# Which changes alter the charge on a silica particle in neutralised air?

**Lecturer:** A silica sphere of diameter 1000 nm floats in neutralised air at 300 K and 1 atm. Positive and negative ions have equal number density $n$ and equal diffusion coefficient $D$. Now change one condition at a time:

1. The diameter falls to 250 nm.
2. The temperature rises to 400 K.
3. The pressure falls to 0.5 atm.
4. The diffusion coefficient of the negative ions is multiplied by 1.2, while that of the positive ions and both densities stay as they were.

For each change, predict what happens to the neutral fraction $f_0$, the mean charge number $\langle z\rangle$ and the root-mean-square (rms) charge number. Give the sign and the size before you sum anything.

**Student:** The air is neutralised. Why isn't every particle neutral?

**Lecturer:** Equal supplies of both signs make the average zero, by symmetry. A neutral sphere still captures single ions, and each capture moves it to $z=+1$ or $z=-1$. We need the stationary fractions $f_z$ of spheres with charge $ze$.

## The distribution

**Student:** Which premises go in?

**Lecturer:** The ions carry one elementary charge each and give it up on contact. Their free path is short against the radius $a$, so they move by diffusion and drift. The ion profile is steady between captures. The sphere acts on an ion through the Coulomb field of $ze$ at its centre, without an image force or screening by other ions. Ion capture is the one process that changes $z$. Define

$$L=\frac{e^2}{4\pi\varepsilon_0 a k T},\qquad x=Lz .$$

A positive ion at distance $\rho$ from the centre then has energy $kT\,xa/\rho$. With the Einstein relation for the mobility, the inward ion current, counted in ions per time, is

$$J_+=4\pi \rho^2 D\,e^{-xa/\rho}\frac{d}{d\rho}\left(n(\rho)\,e^{xa/\rho}\right).$$

In the steady state $J_+$ doesn't depend on $\rho$. Divide by the factors in front of the derivative and integrate from $a$, where the density is zero, to infinity, where it is $n$:

$$\frac{J_+}{4\pi D}\int_a^\infty \frac{e^{xa/\rho}}{\rho^2}\,d\rho=n
\quad\Rightarrow\quad
J_+=4\pi aDn\,\frac{x}{e^x-1}.$$

For negative ions, replace $x$ by $-x$. With

$$h(x)=\frac{\sinh(x/2)}{x/2},\qquad h(0)=1,\qquad K=4\pi aDn,$$

the two currents become

$$J_+(z)=K\,\frac{e^{-x/2}}{h(x)},\qquad J_-(z)=K\,\frac{e^{x/2}}{h(x)}.$$

**Student:** Why may I balance neighbouring charge states in pairs? A stationary state could have a circulating current.

**Lecturer:** The charge changes by one unit at a time, so the states form a ladder without loops. A stationary current would have the same value across every rung. It vanishes at large $|z|$, so it vanishes everywhere. Hence $f_zJ_+(z)=f_{z+1}J_-(z+1)$, or

$$\frac{f_{z+1}}{f_z}=e^{-L(2z+1)/2}\,\frac{h(L(z+1))}{h(Lz)}.$$

Multiply these ratios from state 0 up to state $z-1$. The factors $h$ cancel in pairs, and the exponents add up to $-Lz^2/2$:

$$\boxed{\frac{f_z}{f_0}=e^{-Lz^2/2}\,\frac{\sinh(Lz/2)}{Lz/2}}$$

The expression is even in $z$, so it also covers negative charges.

**Student:** The energy of a charged sphere is $z^2e^2/(8\pi\varepsilon_0a)=kT\,Lz^2/2$. The exponential is therefore the Boltzmann factor. What is the second factor doing there?

**Lecturer:** It comes from the capture rates. Their ratio for neighbouring states is the Boltzmann ratio times $h(L(z+1))/h(Lz)$. For $L|z|\to0$ the factor $h$ tends to 1 and the Boltzmann distribution returns.

## A rule for the width

**Student:** You asked for sizes before any summing. The distribution has no obvious width once that factor is included.

**Lecturer:** Stationarity supplies one. Capture of a positive ion changes $z^2$ by $2z+1$, and capture of a negative ion changes it by $-2z+1$. The mean of $z^2$ is constant, so

$$2\langle z(J_+-J_-)\rangle+\langle J_++J_-\rangle=0 .$$

From the currents above, $J_+-J_-=-Kx$ and $J_++J_-=Kx\coth(x/2)$. Therefore

$$\langle z^2\rangle=\frac{1}{2L}\left\langle x\coth\frac{x}{2}\right\rangle .$$

The partial-fraction series

$$y\coth y=1+2\sum_{m=1}^{\infty}\frac{y^2}{y^2+m^2\pi^2}$$

shows that $1\le y\coth y\le1+y^2/3$. With $y=x/2$ this gives $2\le x\coth(x/2)\le2+x^2/6$. Insert both limits and solve for $\langle z^2\rangle$. For $L<12$,

$$\frac1L\le\langle z^2\rangle\le\frac{1}{L\,(1-L/12)} .$$

**Student:** So the rms charge number is close to $1/\sqrt L$ if $L/12$ is small, and $1/L$ is proportional to $aT$.

**Lecturer:** Yes. When $L$ changes to $L'$, the rms charge number is multiplied by a factor between

$$\sqrt{\frac{L}{L'}\left(1-\frac{L}{12}\right)}\quad\text{and}\quad\sqrt{\frac{L}{L'}\,\frac{1}{1-L'/12}} .$$

For the starting sphere $L$ is 0.111. Direct summation of the boxed formula, cut at $|z|=$ 60, gives an rms charge number of 3.01 and a neutral fraction of 13.3 percent.

## Change 1: a smaller sphere

**Student:** A smaller sphere catches fewer ions per second. Does it end up with less charge for that reason?

**Lecturer:** Look at where the capture area went. The prefactor $K$ contains $a$, but it multiplies both currents and cancels in their ratio. The radius acts through $L$. On a smaller sphere the same charge costs more energy, so $L$ rises and high charges become rarer.

**Student:** The factor $h$ rises with $L$, though. Couldn't it win against the exponential?

**Lecturer:** Differentiate for $z\ge1$, with $y=Lz/2$:

$$\frac{d}{dL}\ln\frac{f_z}{f_0}=-\frac{z^2}{2}+\frac z2\left(\coth y-\frac1y\right).$$

The bracket lies between 0 and 1 for $y>0$. The derivative is therefore below $-z^2/2+z/2$, which is zero or negative for $z\ge1$. Every ratio $f_z/f_0$ with $z\ne0$ falls as $L$ rises. The fractions add up to 1, so the neutral fraction rises.

**Student:** Then I predict a higher $f_0$ and an unchanged mean of zero. The diameter is divided by four, so $L$ is multiplied by four and the rms charge number is roughly halved.

**Lecturer:** The rule puts the factor for the rms charge number between 0.498 and 0.510. The sum gives 0.507: the rms charge number goes from 3.01 to 1.53. The neutral fraction goes from 13.3 to 26.1 percent.

**Student:** The small sphere carries fewer charges, and the Boltzmann limit needs small $L|z|$. Does the small sphere follow Boltzmann more closely?

**Lecturer:** Put in a typical charge. With $|z|$ near $1/\sqrt L$, the product $L|z|$ is near $\sqrt L$, and that grows as the sphere shrinks. The sums confirm the direction. Compared with pure Boltzmann weights, $\langle z^2\rangle$ is larger by 0.93 percent on the large sphere and by 3.8 percent on the small one.

## Change 2: hotter air

**Student:** Heating changes the diffusion coefficient, and at fixed pressure it changes the gas density too. Don't I need to know both dependences?

**Lecturer:** Not for the stationary distribution. The product $Dn$ sits in $K$ and cancels as long as it is the same for both signs. Temperature remains in $L$, as $1/T$. What follows?

**Student:** $L$ falls, so charged states gain and the neutral fraction drops. The rms charge number should grow nearly as $\sqrt T$.

**Lecturer:** The rule gives a factor between 1.15 and 1.16, and the sum gives 1.15. The rms charge number rises to 3.47, and the neutral fraction falls to 11.5 percent. The mean stays at zero because the two signs are still equivalent.

## Change 3: lower pressure

**Student:** Here I object. Take $D\propto1/p$ at fixed temperature. Halving the pressure doubles $D$, and ions reach the sphere twice as fast. How can that leave the charge alone?

**Lecturer:** Which ions arrive twice as fast?

**Student:** Both signs. So upward and downward steps double together, and every ratio $f_{z+1}/f_z$ stays put. The predicted effect on $f_0$, on the mean and on the rms charge number is zero.

**Lecturer:** Under the premises, yes, including a free path that is still short against $a$ at the lower pressure. The boxed formula contains neither $p$ nor $D$ nor $n$. It contains no permittivity of the particle either, so replacing silica by another material at the same radius also has zero effect in this model.

**Student:** Something must respond when all rates double.

**Lecturer:** The approach to the stationary state does. Start with any distribution of charges. Each positive capture raises $z$ by one and each negative capture lowers it by one, so

$$\frac{d\langle z\rangle}{dt}=\langle J_+-J_-\rangle=-KL\langle z\rangle .$$

The mean charge decays exponentially with the time constant

$$\tau=\frac1{KL}=\frac{\varepsilon_0kT}{nDe^2}.$$

Take an assumed ion density of 10⁷ cm$^{-3}$ for each sign, held fixed by the ion source, and an assumed diffusion coefficient of 0.04 cm$^2$/s at the starting pressure. Then $\tau$ is 0.0357 s before the change and 0.0179 s after it.

**Student:** The radius has dropped out of $\tau$. So in change 1 the small sphere loses its mean charge with the same time constant as the large one?

**Lecturer:** Yes. $K$ is proportional to $a$ and $L$ to $1/a$. Size sets the width of the distribution and leaves this time constant unchanged.

## Change 4: faster negative ions

**Student:** Now the negative captures get the larger prefactor, so the mean must become negative. But the advantage is only a factor of 1.2. Wouldn't that shift the mean by a small fraction of one charge?

**Lecturer:** Follow the factor up the ladder. Let $r=D_+/D_-$, at equal densities. Each upward ratio $f_{z+1}/f_z$ gains a factor $r$, so the weight of state $z$ gains $r^z$:

$$f_z\propto r^z\,e^{-Lz^2/2}\,h(Lz).$$

Differentiate the normalised mean with respect to $\ln r$. The derivative of $r^z$ brings down a factor $z$, and the derivative of the normalisation subtracts a product of means:

$$\frac{d\langle z\rangle}{d\ln r}=\langle z^2\rangle-\langle z\rangle^2 .$$

**Student:** So the response of the mean equals the variance. At $r=1$ that is the $\langle z^2\rangle$ we already have, which is 9.06. To first order the shift is this variance times $\ln r$.

**Lecturer:** And the number?

**Student:** $\ln r$ is −0.182, so I predict a mean of −1.65. That is more than one whole charge.

**Lecturer:** The direct sum with the factor $r^z$ gives −1.65. A broad distribution is easy to displace, because neighbouring states have nearly equal weights and a small bias accumulates over many steps.

**Student:** What about the neutral fraction? The bias empties the positive states, so could neutral spheres gain?

**Lecturer:** Compare the states in pairs. Relative to $f_0$, the states $z$ and $-z$ together had weight $2w_z$, where $w_z$ is the boxed ratio. Now they have $w_z(r^z+r^{-z})$. For $r\ne1$ and $z\ne0$ this sum exceeds $2w_z$, so the neutral fraction falls. The calculation gives 11.4 percent, down from 13.3 percent.

**Student:** And if I apply the same ion asymmetry to the small sphere of change 1?

**Lecturer:** Use the variance that belongs to that sphere.

**Student:** It is 2.33, so the mean should be about −0.425.

**Lecturer:** The sum gives −0.425. The smaller sphere is displaced by fewer charges because its distribution is narrower.

## The answers together

| Condition | Neutral fraction (percent) | Mean $\langle z\rangle$ | Rms charge number |
|---|---:|---:|---:|
| Start | 13.3 | 0 | 3.01 |
| 1. Diameter 250 nm | 26.1 | 0 | 1.53 |
| 2. Temperature 400 K | 11.5 | 0 | 3.47 |
| 3. Pressure 0.5 atm | 13.3 | 0 | 3.01 |
| 4. Negative ions faster | 11.4 | −1.65 | 3.43 |

**Student:** In the last row the rms charge number rises. Has the distribution become wider?

**Lecturer:** The rms value is measured from zero, so it includes the shift of the mean. Subtract $\langle z\rangle^2$ from $\langle z^2\rangle$ and take the root: the spread about the mean is 3.01, against 3.01 at the start.

**Student:** Then I sort each change by where it enters. Radius and temperature enter through $L$ and set the width. A factor common to both ion currents cancels and changes the time constant. A factor on one ion current enters as $r^z$ and moves the mean.

The smaller sphere has a narrower and taller distribution than the starting sphere, whereas faster negative ions shift the starting distribution towards negative $z$ and leave its width nearly unchanged. The curves show $f_z$ at 300 K and 1 atm for the start, for change 1 with a diameter of 250 nm instead of 1000 nm, and for change 4 with the diffusion coefficient of the negative ions multiplied by 1.2. Only integer $z$ are charge states, and the lines between them guide the eye.

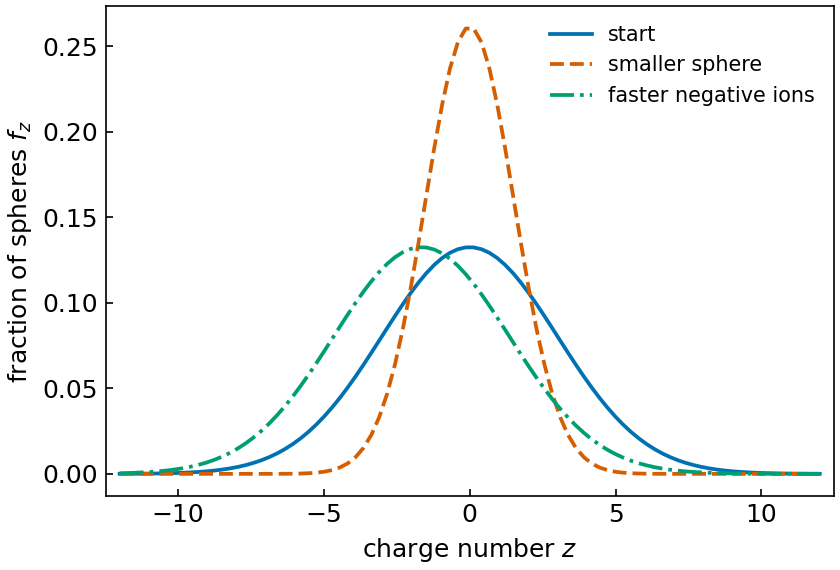

